# Depletion charge and the pinning factor: Ni on n-type 4H-SiC

The interfacial-layer model predicts a Schottky barrier that depends linearly on the metal work function, with a slope $S$ called the pinning factor. The linear law follows when the charge of the depleted donors is left out of the charge balance. Below, that charge is put back, the first correction is derived, and its size is calculated for nickel on n-type 4H-SiC.

## Model and conventions

An insulating layer of thickness $d$ and permittivity $\varepsilon_i$ separates the metal from the semiconductor. The layer holds no charge. Interface states lie at its semiconductor side, with a density $D$ per area and energy that does not depend on energy. The contact is at zero bias and in equilibrium, so one Fermi level $E_F$ applies to the metal, the interface states and the semiconductor. Image-force lowering is left out.

All barriers and band offsets are energies, and $q>0$ is the elementary charge:

- $\Phi_M$ is the metal work function and $\chi$ the electron affinity of the semiconductor.
- $\Phi_B=E_c-E_F$, taken at the interface, is the electron barrier.
- $\Phi_c=E_c-E_{CNL}$ locates the charge neutrality level, up to which the states are filled when they are neutral.
- $\zeta=E_c-E_F$, taken in the neutral bulk, is set by the doping.
- $u=\Phi_B-\zeta$ is the band bending, positive for a depleted n-type surface.

Charges $Q$ are per area. In $q^2Dd/\varepsilon_i$, the density $D$ counts states per joule if the other quantities are in SI units.

## Where the assumption enters

**Step 1: charge in the states.** If $E_F$ lies below the neutrality level, then $\Phi_B>\Phi_c$ and the states have lost electrons. Their charge is

$$Q_{ss}=qD(\Phi_B-\Phi_c).$$

**Step 2: voltage across the layer.** The vacuum level lies at $E_F+\Phi_M$ on the metal side of the layer and at $E_F+\Phi_B+\chi$ on the semiconductor side. The electron energy therefore falls by $\Phi_M-\chi-\Phi_B$ on the way from the metal to the semiconductor. A positive charge on the semiconductor side produces such a fall. With the opposite charge on the metal, the layer is a parallel-plate capacitor, and

$$\Phi_M-\chi-\Phi_B=\frac{qd}{\varepsilon_i}\,(Q_{ss}+Q_d),$$

where $Q_d$ is the charge of the depleted donors.

**Step 3: solve for the barrier.** Inserting $Q_{ss}$ and collecting the terms in $\Phi_B$ gives

$$\Phi_B=\Phi_0-\frac{S\,q\,d}{\varepsilon_i}\,Q_d,$$

$$\Phi_0=S(\Phi_M-\chi)+(1-S)\Phi_c,\qquad S=\frac{1}{1+q^2Dd/\varepsilon_i}.$$

The assumption enters here. Setting $Q_d=0$ leaves $\Phi_B=\Phi_0$, the linear law. Its Schottky limit is $S=1$, reached at $D=0$. Its Bardeen limit is $S\to0$, reached for $D\to\infty$ at fixed $d$, where $\Phi_0\to\Phi_c$.

The sign of the correction can be read off before $Q_d$ is known in detail. Ionised donors are positive, so they lower the electron barrier, wherever the neutrality level lies.

The prefactor can also be written with two capacitances per area:

$$\Phi_0-\Phi_B=\frac{q\,Q_d}{\varepsilon_i/d+q^2D}.$$

The layer contributes $\varepsilon_i/d$ and the states contribute $q^2D$. Adding states reduces the shift that a given donor charge causes. For $D>0$ the shift stays below $Q_d/(qD)$, however thick the layer is.

## The depletion charge

Take a uniform density $N$ of fully ionised donors and the depletion approximation: the charge density is $qN$ over a width $W$ and zero beyond it. Poisson's equation gives a band-edge slope of magnitude $q^2N(W-x)/\varepsilon_s$ at depth $x$, where $\varepsilon_s$ is the semiconductor permittivity. Integration from $0$ to $W$ gives

$$u=\frac{q^2NW^2}{2\varepsilon_s},\qquad Q_d=qNW=\sqrt{2\varepsilon_sNu}.$$

The charge depends on the band bending, and the band bending depends on the barrier. The barrier equation must therefore be solved self-consistently.

## The first correction

Let $u_0=\Phi_0-\zeta$ be the band bending that the linear law predicts, with $u_0>0$. Define the energy

$$\lambda=\frac{2S^2q^2d^2\varepsilon_sN}{\varepsilon_i^2}.$$

Subtracting $\zeta$ from both sides of the barrier equation gives

$$u+\sqrt{\lambda u}=u_0.$$

The left side rises steadily from zero with $u$, so there is one solution. The equation is quadratic in $\sqrt u$, and its positive root is

$$\sqrt u=\sqrt{u_0+\frac{\lambda}{4}}-\frac{\sqrt\lambda}{2}.$$

Squaring gives the barrier lowering $\Delta=u_0-u$:

$$\Delta=\sqrt{\lambda u_0+\frac{\lambda^2}{4}}-\frac{\lambda}{2}.$$

Expanding in powers of $\sqrt\lambda$ gives

$$\Phi_B=\Phi_0-\sqrt{\lambda u_0}+\frac{\lambda}{2}-\dots$$

The first correction is therefore

$$\boxed{\;\Delta_1=\sqrt{\lambda u_0}=\frac{S\,q\,d}{\varepsilon_i}\sqrt{2\varepsilon_sN(\Phi_0-\zeta)}\;}$$

It is the shift obtained by evaluating the donor charge at the uncorrected barrier. It overestimates the lowering, because the lowered barrier depletes fewer donors: $\Delta=\sqrt{\lambda u}<\sqrt{\lambda u_0}$. The expression for $\Delta$ also shows that $\Delta>\Delta_1-\lambda/2$. The error of the first correction is thus less than $\lambda/2$.

## What happens to the pinning factor

The slope of the barrier against the work function changes too. Keep $D$, $d$ and the doping fixed, and differentiate the charge balance with respect to $\Phi_M$. Since $dQ_d/d\Phi_B=\varepsilon_s/(qW)$, the local slope is

$$S_{\text{eff}}=\frac{d\Phi_B}{d\Phi_M}=\frac{1}{1+\dfrac{q^2Dd}{\varepsilon_i}+\dfrac{\varepsilon_sd}{\varepsilon_iW}}.$$

The depletion region acts on the slope like an additional state density

$$D_d=\frac{\varepsilon_s}{q^2W}.$$

If the formula for $S$ is inverted with $S_{\text{eff}}$ in place of $S$, it returns $D+D_d$ instead of $D$.

To first order in $\sqrt\lambda$,

$$S_{\text{eff}}\approx S\left(1-\frac12\sqrt{\frac{\lambda}{u_0}}\right).$$

The relative change of the slope is half the relative change of the band bending, which is $\Delta_1/u_0=\sqrt{\lambda/u_0}$.

## Numbers for Ni on 4H-SiC

Two inputs are compiled values: the work function of polycrystalline Ni, 5.02 eV (Tran 2019), and the band gap of 4H-SiC, 3.26 eV (Deguchi 2016). The other parameters are assumed, so the results below belong to this model contact:

- electron affinity 3.3 eV;
- neutrality level 1.8 eV above the valence band edge;
- layer thickness 0.5 nm and relative permittivity 4;
- relative permittivity of the semiconductor 10;
- interface-state density 10¹³ cm⁻² eV⁻¹;
- effective density of states of the conduction band 2 × 10¹⁹ cm⁻³.

The temperature is 300 K. Boltzmann statistics in the neutral bulk give $\zeta=k_BT\ln(N_c/N)$.

**The linear law.** The neutrality level lies $\Phi_c=$ 1.46 eV below the conduction band edge. The ratio $q^2Dd/\varepsilon_i$ is 0.226, so $S=$ 0.816. The barrier without depletion charge is $\Phi_0=$ 1.67 eV.

**The correction.** Three donor densities give:

| $N$ (cm⁻³) | $\zeta$ (eV) | $u_0$ (eV) | $\Delta_1$ (meV) | $\Delta$ (meV) | $S_{\text{eff}}$ |
|---|---|---|---|---|---|
| 10¹⁶ | 0.196 | 1.48 | 7.45 | 7.43 | 0.813 |
| 10¹⁷ | 0.137 | 1.54 | 24.0 | 23.8 | 0.809 |
| 10¹⁸ | 0.0774 | 1.59 | 77.4 | 75.6 | 0.796 |

The correction grows slightly faster than $\sqrt N$, because $\zeta$ falls as the doping rises and $u_0$ grows with it. At the lowest doping the lowering is smaller than the thermal energy $k_BT=$ 25.9 meV. At the highest doping it is larger than $k_BT$.

The barrier lowering rises with the donor density, and with a thicker layer it reaches $k_BT$ at a lower doping. The curves give the closed form for $\Delta$ at layer thicknesses of 0.5 nm, 1 nm and 2 nm. The state density $D=$ 10¹³ cm⁻² eV⁻¹, the temperature of 300 K and the other parameters of the model contact are held fixed.

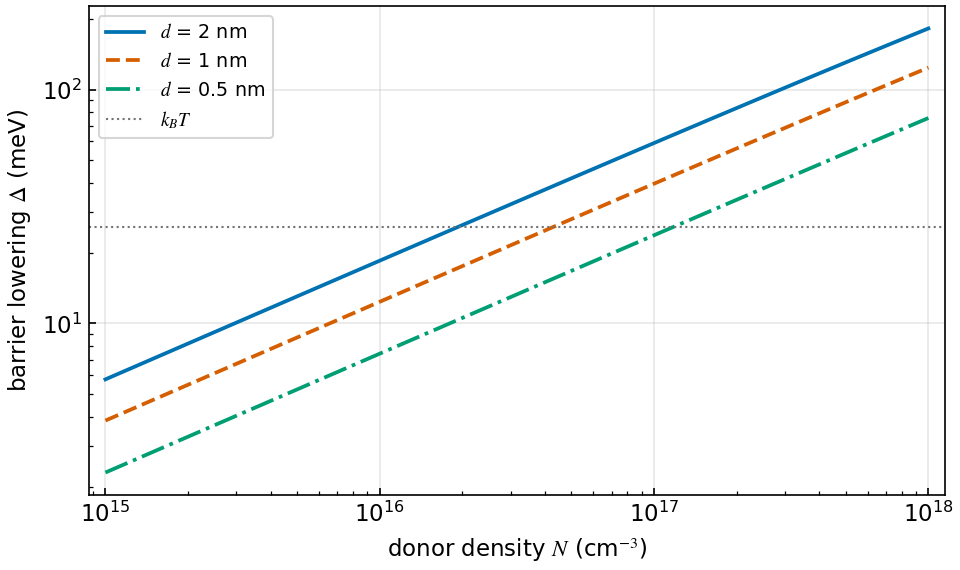

Even a lowering below $k_BT$ changes a current that is proportional to $\exp(-\Phi_B/k_BT)$. With a fixed prefactor, the lowering in the first row multiplies this current by 1.33.

## Two traps when judging the assumption

**Comparing the charges.** It is tempting to call the depletion charge negligible when $Q_d\ll Q_{ss}$. The highest doping in the table shows why this is the wrong test. There, the donors contribute 4.10 × 10¹² elementary charges per cm² and the interface states 1.36 × 10¹². The donor charge is the larger one, yet it lowers the barrier by less than a twentieth of $\Phi_0$. The charge $Q_{ss}$ passes through zero at $\Phi_B=\Phi_c$, so its size does not measure how strongly the states resist a shift. The quantity to judge is the energy $\Delta$, set by $Q_d$ and the sum $\varepsilon_i/d+q^2D$.

**Reading the state density from the slope.** At the same doping, the depletion width is 41.0 nm and the additional density is $D_d=$ 1.35 × 10¹² cm⁻² eV⁻¹. This is more than a tenth of $D$, while the slope itself differs from $S$ by less than a twentieth. The inversion magnifies the error because $D$ is proportional to $1/S-1$, a small difference when $S$ is near 1.

## A doping limit for the linear law

Suppose the barrier may be wrong by at most $\Delta_t$. For $N\le N_c$, the Boltzmann relation gives $\zeta\ge0$ and hence $u_0\le\Phi_0$. Then $\Delta<\sqrt{\lambda u_0}\le\sqrt{\lambda\Phi_0}$. Requiring the last expression not to exceed $\Delta_t$ gives a sufficient condition:

$$N\le N_t=\frac{\varepsilon_i^2\,\Delta_t^2}{2S^2q^2d^2\varepsilon_s\Phi_0}.$$

For the model contact and a tolerance of 10 meV, the limit is $N_t=$ 1.59 × 10¹⁶ cm⁻³. Halving the tolerance divides the permitted doping by four.

To apply the check to another contact of this kind:

1. Calculate $S$ and $\Phi_0$ from the linear law.
2. Find $\zeta$ from the doping and form $u_0=\Phi_0-\zeta$, which must be positive.
3. Calculate $\Delta_1$ and compare it with the barrier tolerance.
4. If $\Delta_1$ exceeds the tolerance, use the closed form for $\Delta$, and use $S_{\text{eff}}$ for the slope.

These steps retain the premises of the derivation: constant $D$, a charge-free layer, uniform and fully ionised donors, the depletion approximation, and equilibrium at zero bias.